## Problem

One electron occupies a model Si/SiGe double dot on one flat terrace. Each dot has one orbital and two bulk valleys, $+$ and $-$; spin is omitted. Tunnelling conserves the bulk valley index, with the same real matrix element $t>0$ in both valleys. In the basis $(+,-)$, dot $j=L,R$ has

$$H_j=\begin{pmatrix}0&\Delta_j^*\\ \Delta_j&0\end{pmatrix},\qquad \Delta_j=|\Delta_j|e^{i\varphi_j},\qquad \delta=\varphi_R-\varphi_L\in(-\pi,\pi].$$

The terrace gives both dots the same real coupling $\Delta_0>0$. Alloy disorder is modelled by $\Delta_L=\Delta_0-iu$ and $\Delta_R=\Delta_0+iu$, with $u\ge0$. The assumed parameters are $\Delta_0=$ 0.05 meV, $u=$ 0.02 meV and $t=$ 0.02 meV.

Find the tunnelling amplitudes between valley eigenstates, their limits, and the lowest gap $G$ at zero detuning.

## Solution

### (a) Amplitudes

The eigenstates of $H_j$ are $(1,\,s e^{i\varphi_j})^T/\sqrt2$ with energies $s|\Delta_j|$, $s=\pm1$. Since tunnelling is $t$ times the identity in valley space,

$$t_{ss'}=\frac t2\left(1+ss'e^{i\delta}\right).$$

Hence, with $c=|\cos(\delta/2)|$ and $s_\delta=|\sin(\delta/2)|$,

$$\boxed{|t_{\rm intra}|=t\,c,\qquad |t_{\rm inter}|=t\,s_\delta,\qquad |t_{\rm intra}|^2+|t_{\rm inter}|^2=t^2.}$$

"Intra" means like valley eigenstates, and "inter" means unlike ones.

### (b) Scaling with disorder

Here $\tan(\delta/2)=u/\Delta_0\equiv r$, so $c=1/\sqrt{1+r^2}$ and $s_\delta=r/\sqrt{1+r^2}$.

- **Small $r$:** $|t_{\rm intra}|\simeq t(1-r^2/2)$ and $|t_{\rm inter}|\simeq t\,r(1-r^2/2)$. At $u=0$ the terrace gives equal phases and intervalley tunnelling vanishes.
- **Large $r$:** exchanging $r$ and $1/r$ exchanges the two amplitudes, so $|t_{\rm inter}|\simeq t[1-1/(2r^2)]$ and $|t_{\rm intra}|\simeq (t/r)[1-1/(2r^2)]$.
- **Crossover:** the amplitudes are equal at $u=\Delta_0$, where $\delta=\pi/2$.

For the given parameters $\delta=$ 0.761 rad, $|t_{\rm intra}|=$ 0.0186 meV and $|t_{\rm inter}|=$ 0.00743 meV.

### (c) Gap at zero detuning

Both dots have valley splitting $E=2\sqrt{\Delta_0^2+u^2}=$ 0.108 meV. The energies available are $t$ and $E$, so dimensional analysis gives $G=E\,g(x,\delta)$ with $x=2t/E$.

Let Pauli matrices $\tau$ act on the dots ($\tau_z=+1$ on $L$) and $\sigma$ on the valleys. Then

$$H=t\tau_x+\Delta_0\sigma_x-u\tau_z\sigma_y,\qquad H^2=t^2+\frac{E^2}{4}+2t\Delta_0\,\tau_x\sigma_x.$$

The operator $\tau_x\sigma_x$ commutes with $H$, and $H$ is traceless in each of its two sectors. With $\Delta_0=Ec/2$ the levels are therefore $\pm\Lambda_+$ and $\pm\Lambda_-$, where

$$\Lambda_\pm=\frac E2\sqrt{1+x^2\pm2xc},\qquad G=\Lambda_+-\Lambda_-.$$

### (d) Limits and crossover of the gap

**Weak tunnelling, $x\ll1$.** Expansion to third order in $x$ gives

$$G\simeq 2tc\left(1-\frac{2t^2s_\delta^2}{E^2}\right).$$

**Strong tunnelling, $x\gg1$.** The identity $g(x,\delta)=x\,g(1/x,\delta)$ gives

$$G\simeq Ec\left(1-\frac{E^2s_\delta^2}{8t^2}\right).$$

The gap changes from a tunnel splitting to a valley splitting reduced by $c$.

**Crossover.** The leading terms meet at $2t=E$, here $t=$ 0.0539 meV. There

$$G=E\left(\cos\frac{|\delta|}4-\sin\frac{|\delta|}4\right),$$

which is 0.0854 meV.

The full gap $G$ is compared with its leading terms $2tc$ and $Ec$ as $t$ varies, with $\Delta_0=$ 0.05 meV and $u=$ 0.02 meV held fixed. It follows $2tc$ at small $t$ and approaches $Ec$ at large $t$. In between it stays below both, and where they meet it is 0.0854 meV against their common value of 0.100 meV.

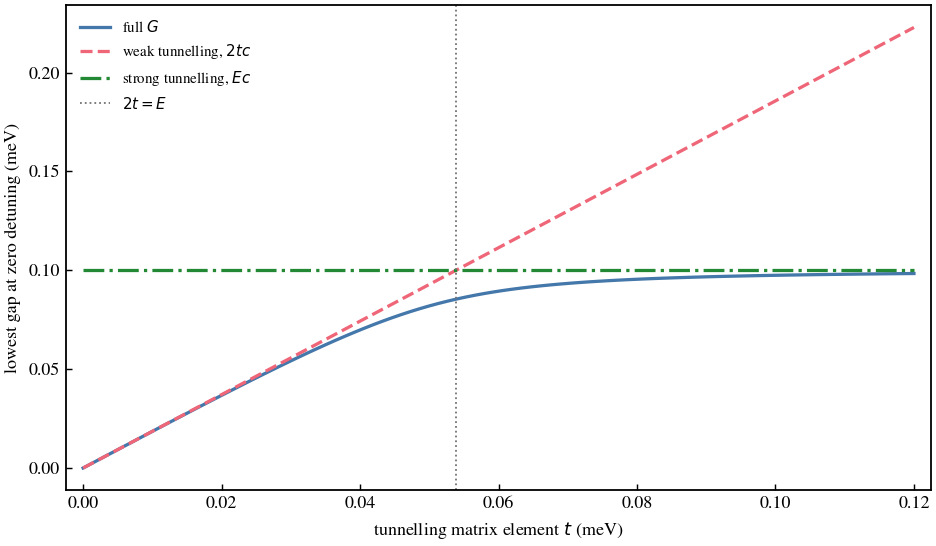

**Small phase difference.** At $\delta=0$, $G=\min(2t,E)$. For $x<1$ the leading correction is

$$G\simeq2t\left[1-\frac{\delta^2}{8(1-x^2)}\right],$$

and for $x>1$ the same identity gives $G\simeq E\{1-\delta^2/[8(1-x^{-2})]\}$. Both require $\sqrt x\,|\delta|/2\ll|1-x|$, because $4\Lambda_-^2/E^2\simeq(1-x)^2+x\delta^2/4$. At $x=1$ the correction is linear instead: $G\simeq E(1-|\delta|/4)$.

The table keeps $\Delta_0$ and $u$ and adds two assumed values of $t$, in the first and third rows. The last column uses the weak expansion in the first two rows and the strong one in the third.

| $t$ (meV) | $2t/E$ | $G$ (meV) | Expansion (meV) |
|---|---|---|---|
| 0.005 | 0.0928 | 0.009279 | 0.009279 |
| 0.02 | 0.371 | 0.03675 | 0.03679 |
| 0.5 | 9.28 | 0.09992 | 0.09992 |

### (e) Intervalley anticrossing

Add the detuning term $(\varepsilon/2)\tau_z$. For $t\ll E$, the lower state of $L$ meets the upper state of $R$ near $\varepsilon=E$. Their like-valley partners lie $E$ below and $E$ above, and shift them by $+t^2c^2/E$ and $-t^2c^2/E$. To second order in $t$ the resonance is at

$$\varepsilon=E-\frac{2t^2c^2}{E},$$

with leading gap $2ts_\delta$. For $t=$ 0.02 meV these expressions give $\varepsilon=$ 0.101 meV and a gap of 0.0149 meV.